# Appendix: From the Brusselator to the phase stability of its waves

The Brusselator describes two intermediates with concentrations $X$ and $Y$ on an unbounded line. In dimensionless form, with all rate constants scaled to 1,

$$X_t=A-(B+1)X+X^2Y+D_xX_{xx},\qquad Y_t=BX-X^2Y+D_yY_{xx},$$

where the feed parameters $A$, $B$ and the diffusivities $D_x$, $D_y$ are positive. Subscripts $t$, $x$, $\xi$ and $T$ on a dynamical variable denote derivatives, a star denotes the complex conjugate, and c.c. stands for the conjugate of the preceding terms. Oscillating amplitudes multiply $e^{+iAt}$; this choice fixes the signs of $c_1$ and $c_2$ below.

## Problem 1. Onset of oscillation

Find the uniform steady state and the value of $B$ at which it starts to oscillate. Show that for $D_x>D_y$ no stationary pattern sets in first.

**Solution.** The steady state is $X=A$, $Y=B/A$. With $X=A+u$ and $Y=B/A+v$,

$$u_t=(B-1)u+A^2v+f+D_xu_{xx},\qquad v_t=-Bu-A^2v-f+D_yv_{xx},$$

$$f=\frac BA u^2+2Auv+u^2v .$$

Let $\mu=B-1-A^2$. For a disturbance of wave number $k$ the linear matrix has

$$\text{trace}=\mu-(D_x+D_y)k^2,$$

$$\text{determinant}=A^2+\left[A^2(D_x-D_y)-\mu D_y\right]k^2+D_xD_yk^4 .$$

The state is linearly stable at a given $k$ when the trace is negative and the determinant positive. If $D_x>D_y$ and $\mu D_y\le A^2(D_x-D_y)$, the determinant is positive for every $k$, so no real eigenvalue passes through zero. The trace first reaches zero at $k=0$ and $\mu=0$. The onset is therefore a uniform Hopf bifurcation at

$$B_c=1+A^2,\qquad \omega=A .$$

Slightly above it, the growing modes satisfy $(D_x+D_y)k^2<\mu$.

## Problem 2. Linear terms of the amplitude equation

Find the critical eigenvectors at $B_c$. Project the excess feed $\mu$ and the diffusion terms onto the critical mode.

**Solution.** At $B_c$ and $k=0$ the matrix is

$$L=\begin{pmatrix}A^2&A^2\\-(1+A^2)&-A^2\end{pmatrix}.$$

The right and left eigenvectors for the eigenvalue $iA$, normalised to $l\,r=1$, are

$$r=\begin{pmatrix}1\\-1+i/A\end{pmatrix},\qquad l=\tfrac12\,(1-iA,\;-iA).$$

A term that enters the two equations as $(h,-h)$ has the projection

$$l\begin{pmatrix}h\\-h\end{pmatrix}=\frac h2 .$$

The excess feed adds $(\mu u,-\mu u)$ to the linear part. Since the first component of $r$ is 1, it contributes the growth rate $\mu/2$. Diffusion contributes

$$d=l\begin{pmatrix}D_x&0\\0&D_y\end{pmatrix}r=\tfrac12\left[D_x+D_y-iA(D_x-D_y)\right].$$

The imaginary part of $d$ vanishes when the two diffusivities are equal.

## Problem 3. Second harmonic and mean shift

Let $z=Z(x,t)\,e^{iAt}$, where $Z$ is of order $\mu^{1/2}$ and both $Z_t$ and $Z_{xx}$ are of order $\mu Z$. Find the response of the concentrations at order $|Z|^2$.

**Solution.** At first order $(u,v)^{\mathsf T}=zr+\text{c.c.}$ Inserting this in the quadratic part of $f$ at $B_c$ gives

$$\frac{1+A^2}{A}u^2+2Auv=\frac{(1+iA)^2}{A}z^2+\text{c.c.}+\frac{2(1-A^2)}{A}|z|^2 .$$

The second-order response has the form $V_2z^2+\text{c.c.}+V_0|z|^2$. A further part proportional to $r\,e^{iAt}$ can be absorbed in $Z$. The coefficients obey

$$(2iA-L)V_2=\frac{(1+iA)^2}{A}\begin{pmatrix}1\\-1\end{pmatrix},\qquad -LV_0=\frac{2(1-A^2)}{A}\begin{pmatrix}1\\-1\end{pmatrix}.$$

Write $V_2=(p_2,q_2)^{\mathsf T}$. Adding the two rows of the first system gives $(1+2iA)p_2+2iAq_2=0$. Its first row then reduces to $\tfrac32iA\,p_2=(1+iA)^2/A$, so that

$$p_2=-\frac{2i}{3}\,\frac{(1+iA)^2}{A^2},\qquad q_2=\frac13\,\frac{(1+2iA)(1+iA)^2}{A^3}.$$

Adding the rows of the second system shows that the first component of $V_0$ is zero. Its second component is

$$q_0=-\frac{2(1-A^2)}{A^3}.$$

Thus the mean of $X$ is unshifted at this order, while the mean of $Y$ shifts unless $A=1$.

## Problem 4. Cubic coefficient

Find $g$ in $Z_t=\tfrac{\mu}{2}Z+dZ_{xx}-g|Z|^2Z$, and decide whether the Hopf bifurcation is supercritical.

**Solution.** At third order, the terms that oscillate as $e^{iAt}$ would drive the critical mode resonantly. A bounded correction exists if their projection on $l$ vanishes, and this condition is the amplitude equation. Because $f$ enters as $(f,-f)$, $g=-N/2$, where $N$ is the coefficient of $|z|^2z$ in $f$.

Let $\rho=-1+i/A$ be the second component of $r$. Collecting products of first- and second-order terms together with $u^2v$ gives

$$N=\left[\frac{2(1+A^2)}{A}+2\rho^*A\right]p_2+2Aq_0+2Aq_2+2\rho+\rho^* .$$

The bracket equals $2(1-iA)/A$, and $2\rho+\rho^*=-3+i/A$. The four contributions are:

| Contribution | Real part | Imaginary part |
|---|---|---|
| bracket times $p_2$ | $\tfrac43(1+A^2)/A^2$ | $-\tfrac43(1+A^2)/A^3$ |
| $2Aq_2$ | $\tfrac13(2-10A^2)/A^2$ | $\tfrac13(8-4A^2)/A$ |
| $2Aq_0$ | $-4(1-A^2)/A^2$ | $0$ |
| $2\rho+\rho^*$ | $-3$ | $1/A$ |

Their sum gives

$$g=\frac12\left[\frac{2+A^2}{A^2}+\frac i3\,\frac{4-A^2(7-4A^2)}{A^3}\right].$$

The real part of $g$ is positive for every $A>0$. The cubic term therefore saturates the growth, and the bifurcation is supercritical for every $A>0$.

## Problem 5. Scaled equation

For $\mu>0$, bring the amplitude equation to the form with two real coefficients.

**Solution.** Set

$$T=\frac{\mu t}{2},\qquad \xi=x\sqrt{\frac{\mu}{D_x+D_y}},\qquad Z=A\sqrt{\frac{\mu}{2+A^2}}\;W .$$

These scales turn the linear growth rate and the real parts of the other two coefficients into 1. The result is the complex Ginzburg–Landau equation

$$W_T=W+(1+ic_1)W_{\xi\xi}-(1+ic_2)|W|^2W,$$

$$c_1=\frac{A(D_y-D_x)}{D_x+D_y},\qquad c_2=\frac{4-A^2(7-4A^2)}{3(2+A^2)A} .$$

The numerator of $c_2$ equals $4(A^2-7/8)^2+15/16$, so $c_2>0$ for every $A>0$. The sign of $c_1$ is that of $D_y-D_x$.

## Problem 6. Plane waves and their long-wave stability

Find the plane waves of the scaled equation and the condition under which disturbances of small wave number decay. Treat the uniform oscillation at every disturbance wave number.

**Solution.** The wave $W=R\,e^{i(q\xi-\Omega T)}$ is a solution if

$$R^2=1-q^2,\qquad \Omega=c_1q^2+c_2(1-q^2),\qquad q^2<1 .$$

Multiply the wave by $1+w$. To first order in $w$,

$$w_T=(1+ic_1)(w_{\xi\xi}+2iqw_\xi)-(1+ic_2)R^2(w+w^*).$$

Take the real and imaginary parts of $w$ as two fields, each proportional to $e^{ik\xi+\lambda T}$; here $k$ is measured in the scaled coordinate $\xi$. With $m=c_1k^2-2iqk$ and $s=\lambda+k^2+2iqc_1k$, the determinant condition is

$$s^2+2R^2s+m^2+2c_2R^2m=0 .$$

As $k\to0$, one root tends to $s=-2R^2$ and decays. The other belongs to the phase of the wave:

$$s=-R^2+\sqrt{R^4-2c_2R^2m-m^2}=-c_2m-\frac{1+c_2^2}{2R^2}m^2+\dots$$

Since $m^2=-4q^2k^2$ to second order in $k$,

$$\lambda=-2iq(c_1-c_2)k-D_\parallel k^2+\dots,\qquad D_\parallel=1+c_1c_2-\frac{2(1+c_2^2)q^2}{1-q^2}.$$

Long-wave disturbances decay if $D_\parallel>0$. If $1+c_1c_2\le0$, no wave with $0<q^2<1$ meets this condition. If $1+c_1c_2>0$, multiplication by $1-q^2$ gives the stable band

$$q^2<q_E^2=\frac{1+c_1c_2}{3+c_1c_2+2c_2^2}.$$

For the uniform oscillation, $q=0$ and $R=1$, and the determinant condition becomes

$$\lambda^2+2(1+k^2)\lambda+2(1+c_1c_2)k^2+(1+c_1^2)k^4=0 .$$

Its coefficients are real. If $1+c_1c_2>0$, they are all positive for $k\ne0$, and both roots have negative real parts. If $1+c_1c_2<0$, the last two terms have a negative sum at small $k$, and one root is positive. This is the phase instability.

## Problem 7. Where the phase instability can occur

Find the values of $A$ for which some ratio $D_x/D_y$ makes the uniform oscillation phase-unstable.

**Solution.** Because $c_2>0$, the sum $1+c_1c_2$ decreases as $c_1$ decreases. For positive diffusivities $c_1>-A$, and $c_1\to-A$ as $D_x/D_y\to\infty$. Hence

$$1+c_1c_2>1-Ac_2=\frac{2\left[1+A^2(5-2A^2)\right]}{3(2+A^2)} .$$

The right side is positive for $A<A_*$ and negative for $A>A_*$, where

$$A_*^2=\frac{5+\sqrt{5^2+8}}{4},$$

so $A_*$ is 1.64. For $A\le A_*$ no pair of positive diffusivities gives the phase instability. For $A>A_*$ a sufficiently large ratio $D_x/D_y$ does. Three values of $A$ show the change of sign:

| $A$ | $c_2$ | $1-Ac_2$ |
|---|---|---|
| 0.4 | 1.15 | 0.540 |
| 1 | 0.111 | 0.889 |
| 2 | 1.11 | −1.22 |

## Problem 8. Small $A$ with a fast-diffusing $X$

Let $A=$ 0.4. Take the assumed diffusivities $D_x=$ 1 and $D_y=$ 0.01, and an assumed excess feed $\mu=$ 0.02, all in the dimensionless units of the model. Decide whether the uniform oscillation is phase-stable, and find the band of long-wave stable plane waves.

**Solution.** The Hopf threshold is $B_c=$ 1.16. The inequality $\mu D_y\le A^2(D_x-D_y)$ of Problem 1 holds, so the linear determinant is positive at every wave number. The coefficients are

- $c_1=$ −0.392,
- $c_2=$ 1.15,
- $1+c_1c_2=$ 0.549.

The last value is positive. Within the amplitude equation the uniform oscillation is therefore linearly stable at every disturbance wave number. The opposite signs of $c_1$ and $c_2$ reduce the phase diffusion coefficient below 1 without making it negative.

The band edge follows from Problem 6:

$q_E^2=$ 0.106, or $|q_E|=$ 0.325.

In the limit $D_x/D_y\to\infty$ at the same $A$, $c_1$ becomes $-A$ and the edge moves to $q_E^2=$ 0.104.

In the original coordinate the wave number is $K=q\sqrt{\mu/(D_x+D_y)}$. Its edge value is 0.0457, which corresponds to a wavelength of 137 model length units. Longer plane waves are long-wave stable, and shorter ones are long-wave unstable.

The uniform oscillation has $\Omega=c_2$. To first order in $\mu$ its angular frequency is

$$\omega=A-\frac{\mu c_2}{2},$$

which equals 0.388 per model time unit. The amplitude of $X$ about its steady value is $2\sqrt{\mu/(2+A^2)}\,A$ to leading order, or 0.0770.

By Problem 7, the stability of the uniform oscillation at this $A$ does not depend on the assumed diffusivity ratio, provided that $D_x>D_y$ and $\mu$ is small enough for the amplitude equation. A small $A$ combined with $D_x\gg D_y$ thus gives a phase-stable oscillation and a finite band of long-wave stable waves. The phase instability requires $A>A_*$.

The sum $1+c_1c_2$ becomes negative only to the right of $A_*$, and its zero moves down towards $A_*$ as $D_x/D_y$ increases. The curves show this sum against $A$ for the fixed ratios $D_x/D_y=3$ and $D_x/D_y=10$ and for the limit $D_x/D_y\to\infty$. Below the horizontal line at zero the uniform oscillation is phase-unstable.

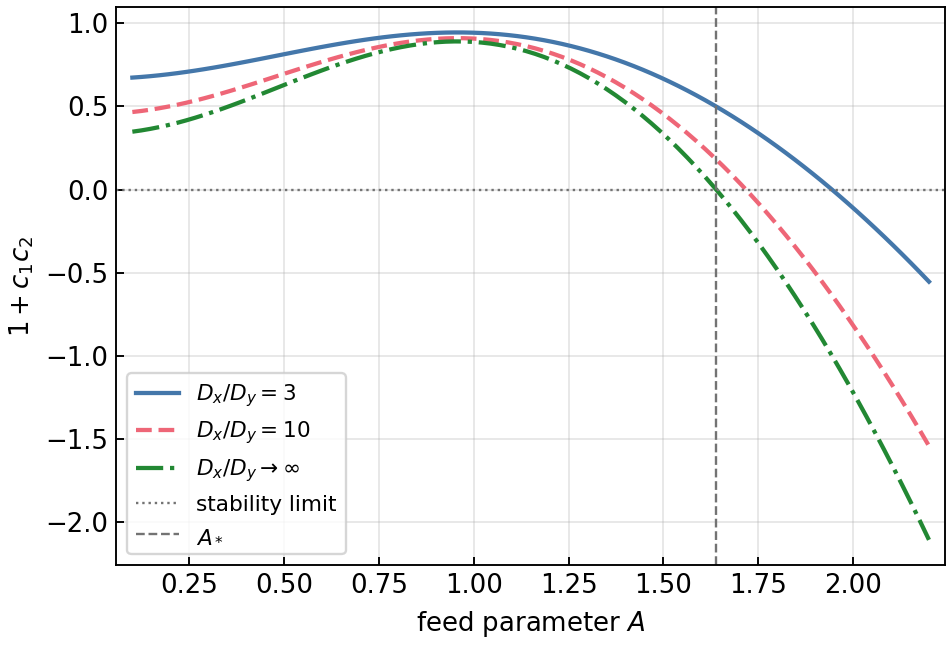

